Question: How do the state multipoles of a level evolve in a magnetic field, and where does the Hanle width come from?

A short, linearly polarised pulse leaves N₂ molecules rotationally aligned, and a static magnetic field stands perpendicular to the polarisation. I would like to describe one rotational level J by state multipoles ρ_kq instead of the matrix elements between its sublevels. Why does the expansion stop at k = 2J, and why do the ranks evolve independently? Does linear polarisation restrict me to k = 0 and 2? And how can I get a Hanle width if there is a single pulse and no steady state?

Answer

The multipoles are the components of ρ in a basis that makes both Larmor precession and isotropic relaxation diagonal. Each of them therefore obeys its own first-order equation, and the Hanle curve follows from solving that equation, for a steady source or for a pulse.

1. Premises and conventions

The level has 2J + 1 states |M⟩, with M = −J, …, J. Angular momentum is measured in units of ħ, so J_z|M⟩ = M|M⟩. Clebsch–Gordan coefficients ⟨j₁ m₁; j₂ m₂|k q⟩ are real and follow the Condon–Shortley convention. An active rotation by an angle χ about a unit vector n is R = exp(−iχ n·J), with matrix elements D^J_NM = ⟨N|R|M⟩.

The symbol ρ denotes the block of the density operator that belongs to this level. Its trace is the population of the level and need not equal 1. The derivation rests on three premises.

(a) A static field B along z acts through the linear Zeeman energy of the moment μ = −g μ_B J, where μ_B is the Bohr magneton and g may have either sign. Apart from an energy common to all sublevels, the Hamiltonian is

H = ħω_L J_z, with ω_L = g μ_B B/ħ.

(b) Relaxation is a linear, time-independent map L acting on ρ. It is independent of B, preserves Hermiticity and makes every initial ρ decay to zero. It is also isotropic, meaning that L(RρR†) = R(Lρ)R† for every rotation.

(c) The level is filled by a prescribed source S, independent of ρ and B, and receives nothing else from other levels. A pulse is treated as instantaneous and sets the initial value ρ(0).

Together these give the master equation

dρ/dt = −iω_L [J_z, ρ] + Lρ + S.   (1)

2. The multipole basis

The operators on the level form a space of dimension (2J + 1)², with scalar product Tr(A†C) for two operators A and C. Define

T_kq = Σ_MM′ (−1)^(J−M′) ⟨J M; J −M′|k q⟩ |M⟩⟨M′|.   (2)

The triangle rule for coupling J with J allows k = 0, 1, …, 2J, and for each k the index q runs from −k to k. The coefficient vanishes unless q = M − M′. Thus q = 0 describes populations of sublevels, and q ≠ 0 describes coherences between sublevels that differ by q.

In the scalar product of two such operators the phase factors square to 1, and the orthogonality of the Clebsch–Gordan coefficients gives

Tr(T_kq† T_k′q′) = Σ_MM′ ⟨J M; J −M′|k q⟩⟨J M; J −M′|k′ q′⟩ = δ_kk′ δ_qq′.

The number of these operators is the sum of 2k + 1 from k = 0 to 2J, which is (2J + 1)². They are therefore a complete orthonormal basis, and no rank beyond 2J is needed. Expanding ρ and taking the scalar product with T_kq yields

ρ = Σ_kq ρ_kq T_kq, with ρ_kq = Tr(T_kq† ρ) = ⟨T_kq†⟩ and k ≤ 2J.   (3)

The symmetry ⟨J M′; J −M|k q⟩ = ⟨J M; J −M′|k −q⟩ turns the adjoint of (2) into T_kq† = (−1)^q T_k,−q. Hence T_k0 is Hermitian, and a Hermitian ρ has ρ_kq* = (−1)^q ρ_k,−q.

The lowest members are T_00 = 1/√(2J + 1), T_10 ∝ J_z and T_20 ∝ 3J_z² − J(J + 1), with positive factors. We call rank 0 the population, rank 1 the orientation and rank 2 the alignment.

3. Rotations do not mix ranks

A ket transforms as R|M⟩ = Σ_N D^J_NM |N⟩. A bra transforms with the complex conjugate matrix, which obeys (D^J_N′M′)* = (−1)^(N′−M′) D^J_−N′,−M′. Including the phase of (2), we obtain

(−1)^(J−M′) ⟨M′|R† = Σ_N′ D^J_−N′,−M′ (−1)^(J−N′) ⟨N′|.

The phased bra thus transforms like a ket of projection −M′. Definition (2) is then the Clebsch–Gordan coupling of two angular momenta J to a total k, and the result transforms with the matrix of that total:

R T_kq R† = Σ_q′ D^k_q′q T_kq′.   (4)

Inserting (4) into (3) shows that the rotated operator ρ′ = RρR† has the multipoles

ρ′_kq′ = Σ_q D^k_q′q ρ_kq.

A rotation mixes the components q within one rank and leaves different ranks unconnected.

4. The equation of motion

For a rotation about z, equation (4) reads exp(−iχJ_z) T_kq exp(iχJ_z) = exp(−iqχ) T_kq. Differentiating at χ = 0 gives

[J_z, T_kq] = q T_kq.   (5)

For the relaxation, note that (4) splits the operator space into irreducible representations of the rotation group, each rank occurring once. By premise (b), L commutes with all rotations. Schur's lemma then makes it a multiple of the identity on each rank:

L T_kq = −Γ_k T_kq.   (6)

The rate Γ_k does not depend on q. It is real because T_k0 is Hermitian and L preserves Hermiticity, and it is positive because every initial ρ decays.

Now insert (3), (5) and (6) into (1) and take the scalar product with T_kq. With S_kq = Tr(T_kq† S), the result is

dρ_kq/dt = −(Γ_k + iqω_L) ρ_kq + S_kq.   (7)

The master equation has become (2J + 1)² uncoupled scalar equations.

5. Which ranks linear polarisation creates

In this section take the quantisation axis along the polarisation. Let level J be empty before the pulse, and let the system start in another level J₀ that is isotropic. With Π₀ and Π the projectors on the two levels, the initial density operator is Π₀/(2J₀ + 1).

Suppose the pulse couples the levels through a Hermitian operator V_κ0, the zero component of a tensor of integer rank κ, and treat this coupling in first-order perturbation theory. Each level is degenerate during the pulse, so the time integral in the transition amplitude is the same for all pairs of sublevels. The amplitude operator is then proportional to Π V_κ0 Π₀, and

ρ(0) ∝ (Π V_κ0 Π₀)(Π₀ V_κ0 Π).

The projectors commute with rotations. Consequently X_q = Π V_κq Π₀ and Y_q = Π₀ V_κq Π are both tensor operators of rank κ. Couple them to rank k,

Z_kq = Σ_q₁q₂ ⟨κ q₁; κ q₂|k q⟩ X_q₁ Y_q₂,

and invert this relation by orthogonality:

ρ(0) ∝ X₀Y₀ = Σ_k ⟨κ 0; κ 0|k 0⟩ Z_k0.   (8)

Each Z_k0 acts within level J, so by the Wigner–Eckart theorem it is a multiple of T_k0, and it is zero if k > 2J. The triangle rule restricts the sum to k ≤ 2κ. Exchanging the two coupled angular momenta multiplies the coefficient in (8) by (−1)^(2κ−k) while leaving it the same coefficient, so it vanishes for odd k. The pulse therefore creates components with q = 0 and even k up to the smaller of 2κ and 2J.

For one-photon electric dipole excitation, V is the dipole component along the polarisation and κ = 1. Linear excitation of this kind from an isotropic level gives only k = 0 and k = 2.

For a non-resonant pulse acting on a linear rotor, take the cycle-averaged interaction −(1/4)Δα E(t)² cos²Θ. Here Δα is the polarisability anisotropy, E(t) the field envelope and Θ the angle between molecular axis and polarisation. In terms of the Legendre polynomial P₂,

cos²Θ = 1/3 + (2/3) P₂(cos Θ).

The constant does not connect different levels, and the remainder has κ = 2. An aligning pulse of this kind can therefore create k = 0, 2 and 4.

6. Steady state, single pulse and Hanle width

Return to the quantisation axis along the field. For a constant source, every solution of (7) tends to

ρ_kq = S_kq/(Γ_k + iqω_L).   (9)

After a single pulse at t = 0 the source is zero, and (7) gives

ρ_kq(t) = ρ_kq(0) exp[−(Γ_k + iqω_L)t].   (10)

Since Γ_k > 0, its time integral converges:

∫₀^∞ ρ_kq(t) dt = ρ_kq(0)/(Γ_k + iqω_L).   (11)

This is (9) with ρ_kq(0) in place of S_kq. A time-integrated measurement after one pulse thus has the same field dependence as the steady state under a source of the same shape.

To read off the width, write

Γ_k/(Γ_k + iqω_L) = (1 − is)/(1 + s²), with s = qω_L/Γ_k.

For q ≠ 0 the real part is a Lorentzian in B that falls to one half at |s| = 1, where the imaginary part has its extrema. Substituting ω_L = g μ_B B/ħ gives the Hanle half-width at half maximum,

B_kq = ħΓ_k/(|q| |g| μ_B).   (12)

Components with q = 0 do not depend on the field. Equations (9) to (12) hold under premises (a) to (c), for any J and any source or initial state.

7. The signal for a field perpendicular to the polarisation

Let n = (cos φ, sin φ, 0) be a direction perpendicular to the field. The rotation R = exp(−iφJ_z) exp(−iπJ_y/2) carries z into n. By (4), the rank-k operator with axial symmetry about n is

W_k(φ) = R T_k0 R† = Σ_q exp(−iqφ) d_kq T_kq,

where the real number d_kq is the element D^k_q0 for a rotation by π/2 about y.

Take the polarisation along x. A state with axial symmetry about x has the form ρ(0) = Σ_k a_k W_k(0), so its multipoles in the frame of the field are ρ_kq(0) = a_k d_kq. Let the detector measure the Hermitian observable b_k W_k(φ), with b_k real. Orthonormality and (10) give its expectation value:

Q_k(t) = a_k b_k exp(−Γ_k t) Σ_q d_kq² exp[iq(φ − ω_L t)].

Because d_kq exp(iqφ) = √(4π/(2k + 1)) Y_kq(π/2, φ), the addition theorem of the spherical harmonics sums this to

Q_k(t) = a_k b_k exp(−Γ_k t) P_k(cos(φ − ω_L t)).   (13)

The symmetry axis turns about the field at the rate ω_L while each rank decays at its own rate. The two polynomials we need are

P₂(cos χ) = 1/4 + (3/4) cos 2χ,

P₄(cos χ) = 9/64 + (5/16) cos 2χ + (35/64) cos 4χ.

Define the normalised integrated signal F_k(φ) = [Γ_k/(a_k b_k)] ∫₀^∞ Q_k(t) dt, and put s_k = 2ω_L/Γ_k. Integrating term by term with (11) gives

F₂(φ) = 1/4 + (3/4)(cos 2φ + s₂ sin 2φ)/(1 + s₂²),   (14)

F₄(0) = 9/64 + (5/16)/(1 + s₄²) + (35/64)/(1 + 4s₄²).   (15)

With the detector along the polarisation, F₂ falls from 1 at zero field towards 1/4, the share of the q = 0 component. It passes the midpoint 5/8 at B = B_22. At φ = π/4 the field-dependent part is odd in ω_L and so reveals the sign of g. The rank-4 signal contains two Lorentzians, of half-widths B_42 and B_44 = B_42/2.

8. Numerical illustration: a model of N₂ after a short pulse

Model the molecule as a rigid linear rotor whose sole angular momentum is its rotation, initially in J₀ = 0, and observe the level J = 2. All molecular parameters below are assumed, so the results are those of the model.

With the rotor frozen during the pulse, the interaction of section 5 integrates to the operator

U = exp(iξ cos²Θ), with ξ = (Δα/4ħ) ∫E(t)² dt.

Take an assumed strength ξ = 0.5. Since U commutes with J_x, it keeps the projection along x equal to zero. For any ξ the J = 2 block is therefore p|2,0⟩⟨2,0|, quantised along x. With u = cos Θ, its population is

p = (5/4) |∫₋₁¹ P₂(u) exp(iξu²) du|² = 0.0219.

The coherences that the pulse creates between different J lie outside this block and do not enter an observable confined to the level. Equations (2) and (3) give a_k = p⟨2 0; 2 0|k 0⟩, that is,

a₀ = p/√5 = 0.00980, a₂ = −p√(2/7) = −0.0117, a₄ = p√(18/35) = 0.0157.

Rank 4 is present, as section 5 allows. The negative a₂ means that the angular momentum lies preferentially perpendicular to the polarisation.

As observables take P_k(cos Θ_n) restricted to the level, where Θ_n is the angle between the molecular axis and n. By the Wigner–Eckart theorem they have the form b_k W_k(φ). Evaluating (13) at t = 0 and φ = 0 fixes the prefactor:

a_k b_k = p (5/2) ∫₋₁¹ P₂(u)² P_k(u) du = 2p/7, for both k = 2 and k = 4.

For the relaxation choose loss from the level together with isotropic diffusion of the direction of J:

Lρ = −Γ₀ρ − η Σ_i [J_i, [J_i, ρ]], with i = x, y, z.

By (4), commutators with J_i act on the T_kq as the components of an angular momentum k. The double commutator summed over i therefore gives k(k + 1), and Γ_k = Γ₀ + k(k + 1)η. The assumed rates Γ₀ = 4.0 × 10⁵ s⁻¹ and η = 1.0 × 10⁵ s⁻¹ yield Γ₂ = 1.0 × 10⁶ s⁻¹ and Γ₄ = 2.4 × 10⁶ s⁻¹.

Write the rotational magnetic moment as μ = g_r μ_N J, with μ_N the nuclear magneton and an assumed g_r = −0.25. In the convention of premise (a) this means g = −g_r μ_N/μ_B = 1.36 × 10⁻⁴.

Dividing (13) by the surviving population p exp(−Γ₀t) gives the alignment of the molecules still in the level:

⟨cos²Θ_n⟩ = 1/3 + (4/21) exp(−6ηt) P₂(cos(φ − ω_L t)).

Along the polarisation it starts at 11/21. In a field of 0.1 T the Larmor frequency is ω_L = 1.20 × 10⁶ rad/s, and the symmetry axis makes a quarter turn in 1.31 × 10⁻⁶ s. At that moment ⟨cos²Θ_n⟩ along the polarisation is 0.290, below the isotropic value 1/3.

The time-integrated signals (14) and (15) are:

B (T)    F₂(0)    F₂(π/4)    F₄(0)
0.02     0.860    0.542      0.913
0.05     0.558    0.619      0.665
0.10     0.361    0.517      0.407
0.30     0.264    0.352      0.187

By (12), the two rank-4 Lorentzians have half-widths B_44 = 0.0501 T and B_42 = 0.100 T. Their sum in (15) drops to half its zero-field value between these, at 0.0640 T. The alignment signal F₂(0) contains a single Lorentzian, whose Hanle half-width is

B_22 = ħΓ₂/(2|g_r|μ_N) = 0.0418 T.

The plot below shows the time-integrated signals (14) and (15) against the field for the model values g_r = −0.25, Γ₂ = 1.0 × 10⁶ s⁻¹ and Γ₄ = 2.4 × 10⁶ s⁻¹. The signal F₂(0) is halfway from 1 to its limit 1/4 at B_22, exactly where the dispersive signal F₂(π/4) has its maximum. The rank-4 signal F₄(0) falls more slowly at first, because rank 4 relaxes faster, but tends to a lower limit, the share 9/64 of its q = 0 component.

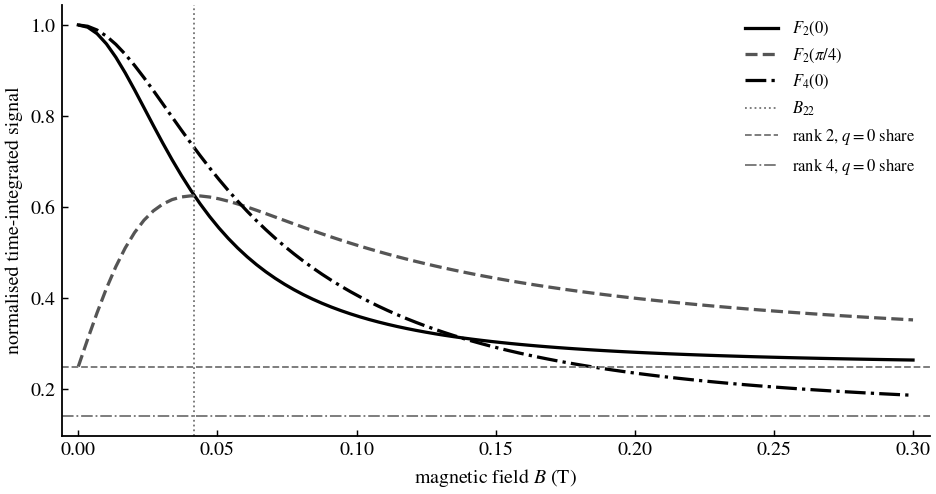

